# Initial dissociation rate of $\mathrm{P_{b0}H}$ with a Gaussian spread of energies

## Model and conventions

I write $\mathrm{P_{b0}}$ for a silicon dangling bond at the Si(100)/SiO₂ interface and $\mathrm{P_{b0}H}$ for the same site with a hydrogen atom bound to it. I treat a model ensemble of such sites, annealed in vacuum, in which the one reaction is

$$\mathrm{P_{b0}H}\rightarrow\mathrm{P_{b0}}+\mathrm{H}.$$

Both derivations start from four premises.

- **P1.** Each site dissociates by first-order kinetics, independently of the others. Vacuum means that the released hydrogen is removed, so it neither repassivates a site nor reacts with a passivated one.
- **P2.** A site with dissociation energy $E$, by which I mean the activation energy of this step, has the rate constant $k(E)=k_0e^{-E/k_BT}$. The prefactor $k_0$ is common to all sites and independent of temperature.
- **P3.** Each site keeps its own $E$, which depends on neither time nor temperature.
- **P4.** At $t=0$ every site is passivated, and from then on the temperature $T$ is constant. When I compare temperatures, each anneal starts from the same distribution of energies.

Angle brackets denote an average over all sites. The mean dissociation energy is $E_d=\langle E\rangle>0$, and the spread $s$ is the standard deviation, $s^2=\langle(E-E_d)^2\rangle$. With $k_B$ for Boltzmann's constant I abbreviate

$$\beta=\frac{1}{k_BT},\qquad \sigma=\beta s,\qquad k_d=k_0e^{-\beta E_d}.$$

Thus $\sigma$ is the spread in units of the thermal energy, and $k_d$ is the rate constant of a site at the mean energy.

A site of energy $E$ is still passivated at time $t$ with probability $e^{-k(E)t}$. The passivated fraction is therefore

$$\theta(t)=\left\langle e^{-k(E)t}\right\rangle. \tag{1}$$

I define the initial mean rate $r_0$ as the limit of $[1-\theta(t)]/t$ as $t\to0$ from above. For each site the quotient $(1-e^{-kt})/t$ lies between $0$ and $k$ and tends to $k$. If $\langle k\rangle$ is finite, the dominated convergence theorem lets me take the limit inside the average:

$$r_0=\langle k\rangle=k_0\left\langle e^{-\beta E}\right\rangle. \tag{2}$$

With $n_0$ sites per unit area, dangling bonds initially appear at the rate $n_0r_0$ per unit area. I define the apparent activation energy through the local slope of the Arrhenius plot of this rate:

$$E_{\rm app}=-\frac{d}{d\beta}\ln\frac{r_0}{k_0}. \tag{3}$$

For a Gaussian distribution of $E$, the two statements to be derived are

$$r_0=k_0\exp\left[-\frac{E_d}{k_BT}+\frac{s^2}{2k_B^2T^2}\right], \tag{4}$$

$$E_{\rm app}=E_d-\frac{s^2}{k_BT}. \tag{5}$$

From here on $r_0$ and $E_{\rm app}$ refer to the Gaussian, and the same quantities for other distributions carry their own subscripts.

For numbers I take an anneal at 600 °C, that is 873.15 K, with an assumed spread $s$ of 0.15 eV, an assumed mean energy $E_d$ of 2.8 eV and an assumed prefactor $k_0$ of 1.0 × 10¹³ s⁻¹. Every numerical result below belongs to this model. The thermal energy is 0.0752 eV, $\sigma$ is 1.99, and $k_d$ is 6.90 × 10⁻⁴ s⁻¹.

## Route 1: integration over the energy density

### Completing the square

I write the standard normal density and its cumulative distribution as

$$\varphi(v)=\frac{e^{-v^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(v)\,dv.$$

The energies have the normalised density

$$g(E)=\frac1s\,\varphi\!\left(\frac{E-E_d}{s}\right), \tag{6}$$

which I first take on the whole real line. Equation (2) becomes

$$r_0=\frac{k_0}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\left[-\frac{(E-E_d)^2}{2s^2}-\beta E\right]dE.$$

With $x=E-E_d$ the exponent is

$$-\beta E_d-\frac{x^2+2\beta s^2x}{2s^2}=-\beta E_d+\frac{\beta^2s^2}{2}-\frac{(x+\beta s^2)^2}{2s^2}.$$

The first two terms on the right do not depend on $E$. The third is the exponent of a Gaussian of the original width, centred on

$$E^*=E_d-\beta s^2.$$

The product of the density and the rate constant is therefore

$$g(E)\,k(E)=k_d\,e^{\sigma^2/2}\,\frac1s\,\varphi\!\left(\frac{E-E^*}{s}\right). \tag{7}$$

The shifted Gaussian integrates to one, which leaves

$$r_0=k_d\,e^{\sigma^2/2}.$$

Written out in $E_d$, $s$ and $T$, this is (4). In the model the spread multiplies the initial rate by 7.29, so that $r_0$ is 0.00503 s⁻¹.

### The Arrhenius slope

The logarithm of the rate is a quadratic in $\beta$:

$$\ln\frac{r_0}{k_0}=-\beta E_d+\frac{\beta^2s^2}{2}. \tag{8}$$

By P2 to P4, none of $k_0$, $E_d$ and $s$ changes with $\beta$. Definition (3) then gives

$$E_{\rm app}=E_d-\beta s^2=E^*,$$

which is (5). Differentiating $\beta^2$ removes the factor $1/2$, so the slope is lowered by twice the amount $\beta s^2/2$ that appears when (4) is written as $k_0\exp[-\beta(E_d-\beta s^2/2)]$. In the model the slope is lowered by 0.299 eV, and $E_{\rm app}$ is 2.501 eV.

The second derivative of (8) is $s^2$. The Arrhenius plot is thus convex, and the apparent activation energy rises towards $E_d$ as the temperature rises. The tangent at a given $\beta$, extended to $\beta=0$, has the intercept

$$k_{\rm app}=r_0\,e^{\beta E_{\rm app}}=k_0\,e^{-\sigma^2/2}.$$

The apparent prefactor is smaller than $k_0$ by the same factor by which $r_0$ exceeds $k_d$. In the model it is 1.37 × 10¹² s⁻¹.

### The sites that supply the initial flux

Dividing (7) by $r_0$ gives the distribution of energy among the sites that dissociate in the first instant. It is a Gaussian of width $s$ centred on $E^*$, which lies $\sigma$ standard deviations below $E_d$. Half of the initial flux of hydrogen therefore comes from sites with $E<E^*$. By (6) these sites make up the fraction $\Phi(-\sigma)$ of the ensemble, which is 2.31 % in the model.

### A lower limit on the energy

Density (6) gives some weight to negative energies, for which P2 would make $k$ exceed $k_0$. To find what this weight does to the result, I remove all sites below a limit $E_L$ and renormalise. The symbols $E_d$ and $s$ remain the parameters of the uncut Gaussian. I define

$$z_0=\frac{E_d-E_L}{s},\qquad z=\frac{E^*-E_L}{s}=z_0-\sigma.$$

The retained fraction of sites is $\Phi(z_0)$, so the new density is $g(E)/\Phi(z_0)$ for $E\ge E_L$. The shifted Gaussian in (7) has the weight $\Phi(z)$ above $E_L$. The initial rate of the cut ensemble is then

$$r_L=r_0\,\frac{\Phi(z)}{\Phi(z_0)}. \tag{9}$$

Since $z_0$ is independent of $\beta$ and $dz/d\beta=-s$, its apparent activation energy is

$$E_{{\rm app},L}=E_d-\beta s^2+s\,\frac{\varphi(z)}{\Phi(z)}. \tag{10}$$

For $z>0$ I can bound both corrections. In the upper tail $v/z\ge1$, so

$$1-\Phi(z)\le\int_z^\infty\frac{v}{z}\,\varphi(v)\,dv=\frac{\varphi(z)}{z}.$$

Using also $1/2<\Phi(z)<\Phi(z_0)<1$, I obtain

$$0<1-\frac{r_L}{r_0}\le\frac{\varphi(z)}{z},\qquad 0<E_{{\rm app},L}-E_{\rm app}\le2s\,\varphi(z). \tag{11}$$

Setting $E_L=0$ excludes the negative energies. Equations (4) and (5) then carry over, within the bounds (11), and those bounds are small when $z\gg1$, that is, when

$$E_d-\frac{s^2}{k_BT}\gg s. \tag{12}$$

In the model $z$ is 16.7. Excluding negative energies changes the rate by a fraction of at most 1.0 × 10⁻⁶² and the activation energy by at most 5.2 × 10⁻⁶² eV.

## Route 2: a product over independent increments

### Building the energy from steps

In this route I use no energy density and evaluate no Gaussian integral. I build the energy of a site from $N$ increments of equal size,

$$E=E_d+\epsilon\sum_{j=1}^{N}\eta_j,\qquad \epsilon=\frac{s}{\sqrt N}, \tag{13}$$

where the signs $\eta_j$ are independent and take the values $+1$ and $-1$ with equal probability. Each of the $2^N$ patterns of signs has the weight $2^{-N}$.

Because $\langle\eta_j\rangle=0$, the mean energy is $E_d$. Because $\langle\eta_i\eta_j\rangle$ vanishes for $i\ne j$ and equals one for $i=j$, the variance is $N\epsilon^2=s^2$. Every member of this family of ensembles thus has the required mean and spread, whatever $N$ is.

### The rate

A sum in the energy becomes a product in the rate constant:

$$k=k_d\prod_{j=1}^{N}e^{-\beta\epsilon\eta_j}.$$

The average of a product of independent factors is the product of their averages. Each factor averages to

$$\tfrac12e^{-\beta\epsilon}+\tfrac12e^{\beta\epsilon}=\cosh\beta\epsilon.$$

With $\beta\epsilon=\sigma/\sqrt N$, equation (2) gives the initial rate

$$r_N=k_d\cosh^N\!\frac{\sigma}{\sqrt N}. \tag{14}$$

Each factor exceeds one, because a downward step raises the rate constant by more than an equal upward step lowers it.

### The activation energy as a weighted mean

I find the activation energy by counting, without differentiating (14). The average in (2) is now a finite sum whose weights do not depend on $\beta$. Applying definition (3) term by term gives

$$E_{{\rm app},N}=\frac{\langle E\,e^{-\beta E}\rangle}{\langle e^{-\beta E}\rangle}=\frac{\langle Ek\rangle}{\langle k\rangle}.$$

The apparent activation energy is therefore the mean energy of the sites when each is counted in proportion to its rate constant. In this count a pattern of signs has the weight

$$\frac{2^{-N}k}{r_N}=\prod_{j=1}^{N}\frac{e^{-\beta\epsilon\eta_j}}{2\cosh\beta\epsilon}.$$

This is again a product of normalised factors, so the signs remain independent. The probabilities of $\eta_j=\pm1$ have changed to

$$p_\pm=\frac{e^{\mp\beta\epsilon}}{2\cosh\beta\epsilon},$$

and the mean of each sign is $p_+-p_-=-\tanh\beta\epsilon$. Inserting this mean for all $N$ signs in (13), I get

$$E_{{\rm app},N}=E_d-s\sqrt N\,\tanh\frac{\sigma}{\sqrt N}. \tag{15}$$

### Many small increments

To take $N\to\infty$ I need bounds on $\tanh y$ and $\ln\cosh y$ for $y\ge0$. The derivative of $\tanh y$ is $1-\tanh^2y\le1$, and integration from zero gives $\tanh y\le y$. Putting this back into the derivative shows that it is at least $1-y^2$. A second integration gives

$$y-\frac{y^3}{3}\le\tanh y\le y.$$

Since $\tanh y$ is the derivative of $\ln\cosh y$, one more integration from zero yields

$$\frac{y^2}{2}-\frac{y^4}{12}\le\ln\cosh y\le\frac{y^2}{2}.$$

I set $y=\sigma/\sqrt N$. Multiplying the last pair of inequalities by $N$ and using (14), I find

$$0\le\frac{\sigma^2}{2}-\ln\frac{r_N}{k_d}\le\frac{\sigma^4}{12N}. \tag{16}$$

Multiplying the pair for $\tanh y$ by $s\sqrt N$ and using (15), with $s\sigma=\beta s^2$, I find

$$0\le E_{{\rm app},N}-\left(E_d-\beta s^2\right)\le\frac{s\sigma^3}{3N}. \tag{17}$$

At fixed $s$ and $T$ both upper bounds vanish as $N\to\infty$. Hence

$$r_N\to k_d\,e^{\sigma^2/2},\qquad E_{{\rm app},N}\to E_d-\frac{s^2}{k_BT},$$

which are the right-hand sides of (4) and (5). For the model, (14), (15) and the bound in (17) take the following values.

| $N$ | $r_N/k_d$ | $E_{{\rm app},N}$ (eV) | $s\sigma^3/3N$ (eV) |
|---|---|---|---|
| 1 | 3.74 | 2.655 | 0.40 |
| 4 | 5.61 | 2.572 | 0.099 |
| 16 | 6.75 | 2.523 | 0.025 |
| 64 | 7.15 | 2.507 | 0.0062 |
| $\infty$ | 7.29 | 2.501 | 0 |

### The limit is the Gaussian ensemble

It remains to show that these limits belong to the Gaussian. By the de Moivre–Laplace theorem, the energy (13) converges in distribution to a Gaussian of mean $E_d$ and standard deviation $s$. As $k(E)$ is continuous, the rate constant converges in distribution too. It is an unbounded function of $E$, so the convergence of its mean needs a further argument.

I use the theorem that, if random variables converge in distribution and their second moments have a common finite bound, their means converge to the mean of the limit. Squaring $k$ doubles $\beta$ in every factor of the product, so

$$\langle k^2\rangle_N=k_d^2\cosh^N\!\frac{2\sigma}{\sqrt N}\le k_d^2\,e^{2\sigma^2},$$

where the last step uses $\ln\cosh y\le y^2/2$. This bound is independent of $N$. The limit of $r_N$ is therefore the mean rate of the Gaussian ensemble, and (4) follows.

The convergence in (17) is uniform on any bounded interval of $\beta$. The limit of the Arrhenius slopes is consequently the slope of the limiting rate, and (5) follows.

Compared with the Gaussian result (5), which falls linearly with $\beta$, the apparent activation energy (15) for $N$ increments lies higher and bends towards the lowest energy of its ensemble, $E_d-s\sqrt N$. I plot both against $\beta$ with $E_d$ fixed at 2.8 eV and $s$ at 0.15 eV; the vertical line marks the anneal at 600 °C, where the curves take the values in the table. All curves leave $E_d$ with the same slope $-s^2$, and the colder the anneal, the more increments are needed to follow the Gaussian line.

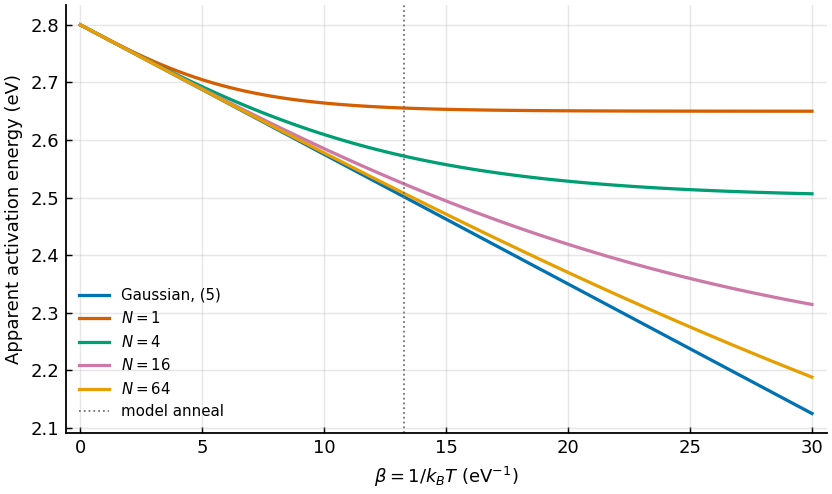

## What each route assumes

### Route 1

Beyond P1 to P4, this route assumes the form (6) of the density. It needs no premise about the origin of the spread.

The form has to hold where the flux comes from. By (7), the interval $E^*\pm3s$ supplies 99.7 % of the initial rate. In the model this interval runs from 2.05 to 2.95 eV, and its lower end lies 4.99 standard deviations below the mean.

Equations (9) and (10) measure the dependence on that tail. If I cut the density at $E_L=E_d-3s$, I remove 0.135 % of the sites. The initial rate falls by 15.6 %, and the apparent activation energy rises by 0.043 eV. Applying (4) and (5) thus assumes Gaussian statistics for the sparse low-energy sites as well as for the sites near the mean.

If the energies are to be non-negative, the route also assumes (12). To separate its two ingredients I put

$$q=\frac{s^2}{k_BT\,E_d},\qquad\text{so that}\qquad z=(1-q)\,\frac{E_d}{s}\quad\text{for }E_L=0.$$

Condition (12) is met when $s^2/k_BT$ is well below $E_d$ and $E_d$ is also many times $s$. In the model $q$ is 0.107 and $E_d/s$ is 18.7.

A small $q$ by itself does not suffice: for $E_d=s$, $z$ stays below one however small $q$ is. A large $E_d/s$ by itself does not suffice either. At $q=1$, where $z=0$, equation (5) gives zero, whereas (10) gives $s\sqrt{2/\pi}$ for the ensemble with non-negative energies.

### Route 2

Beyond P1 to P4, this route assumes that the increments add in the energy, that they are independent, and that they are symmetric and of equal size. Additivity turns the rate constant into a product, and independence lets me average that product factor by factor. Symmetry makes each averaged factor a hyperbolic cosine, and equal size makes every increment shrink as $N$ grows. The Gaussian shape is then a consequence of the limit.

I can read (13) in two ways. As a device for reaching the Gaussian, it adds no physical premise, because the average (2) is fixed by the distribution of $E$, however that distribution was constructed. The limit $N\to\infty$ then includes negative energies, just as the uncut density (6) does.

As a model of the sites with finite $N$, it gives (14) and (15), and it gives (4) and (5) within the bounds (16) and (17). The relative error of the rate is small when $N\gg\sigma^4/12$. The error of the activation energy is small compared with the shift $\beta s^2$ when $N\gg\sigma^2/3$. In the model these two thresholds are 1.32 and 1.32.

The row $N=1$ of the table shows that the mean and the variance do not fix the result. That ensemble has two energies, $E_d\pm s$, and the same mean and variance as the Gaussian. Its rate is enhanced by the factor 3.74, against 7.29 for the Gaussian. The same two-level ensemble arises if all $N$ signs are locked together and the step is rescaled to keep the variance at $s^2$, so the premise of independence cannot simply be dropped.

With finite $N$ the lowest energy is $E_d-s\sqrt N$. All energies are non-negative if $N\le(E_d/s)^2$, which allows up to 348 increments in the model. If $(E_d/s)^2$ is a whole number and I give $N$ that value, the bounds become

$$0\le\ln\frac{r_0}{r_N}\le\frac{\sigma^2q^2}{12},\qquad 0\le\frac{E_{{\rm app},N}-E_{\rm app}}{E_d}\le\frac{q^3}{3}.$$

For this choice of $N$, a small $q$ thus ensures a small error of the activation energy relative to $E_d$, and a small product $\sigma q$ ensures a small relative error of the rate.

### Premises that the routes share

Both routes start from (2), so their agreement checks the averaging and leaves P1 to P4 as premises.

**The common prefactor.** To see what P2 contributes, I let the prefactor vary with energy as $k_0e^{\lambda(E-E_d)}$, with a constant $\lambda$. The rate constant becomes $k_d\,e^{-(\beta-\lambda)(E-E_d)}$. Either route then goes through with $\beta-\lambda$ in place of $\beta$ in the fluctuating factor and gives

$$r_\lambda=k_d\,e^{(\beta-\lambda)^2s^2/2},\qquad E_{{\rm app},\lambda}=E_d-(\beta-\lambda)s^2.$$

Equations (4) and (5) are the case $\lambda=0$. At the temperature where $\beta=\lambda$, all sites have the same rate constant, and both the enhancement and the shift vanish although $s$ is unchanged.

**The meaning of "initial".** Both routes give the slope of $\theta$ at $t=0$. To find an interval over which that slope describes the loss of hydrogen, I insert $y-y^2/2\le1-e^{-y}\le y$, valid for $y=kt\ge0$, into (1):

$$r_0t-\tfrac12\langle k^2\rangle t^2\le1-\theta(t)\le r_0t.$$

Equation (4) with $\beta$ doubled gives $\langle k^2\rangle=k_d^2e^{2\sigma^2}=r_0^2e^{\sigma^2}$. Dividing by $r_0t$, I obtain

$$1-\frac{t}{2\tau}\le\frac{1-\theta(t)}{r_0t}\le1,\qquad \tau=\frac{e^{-\sigma^2}}{r_0}. \tag{18}$$

The time $\tau$ is shorter than $1/r_0$ by the factor $e^{\sigma^2}$, which is 53.2 in the model. There $\tau$ is 3.74 s, while $1/r_0$ is 199 s.

By (18), the rate averaged from $0$ to $t$ lies within a fraction $\delta$ of $r_0$ for $t\le2\delta\tau$. The fraction of sites dissociated in that interval is at most $2\delta e^{-\sigma^2}$. For a chosen tolerance $\delta$ of 0.1, the interval lasts 0.75 s and that fraction is at most 0.38 %. Numerical integration of (1) gives an average rate of 0.941 times $r_0$ over this interval, inside the bounds (18).

For later times, Jensen's inequality applied to the convex function $e^{-kt}$ of $k$ gives $\theta(t)\ge e^{-r_0t}$. At $t=1/r_0$, numerical integration of (1) leaves 73.3 % of the model's sites passivated, against 36.8 % for a single exponential with the initial rate. Equations (4) and (5) therefore describe the ensemble under P1 to P4 with Gaussian energies for $t\ll\tau$, together with condition (12) when negative energies are excluded.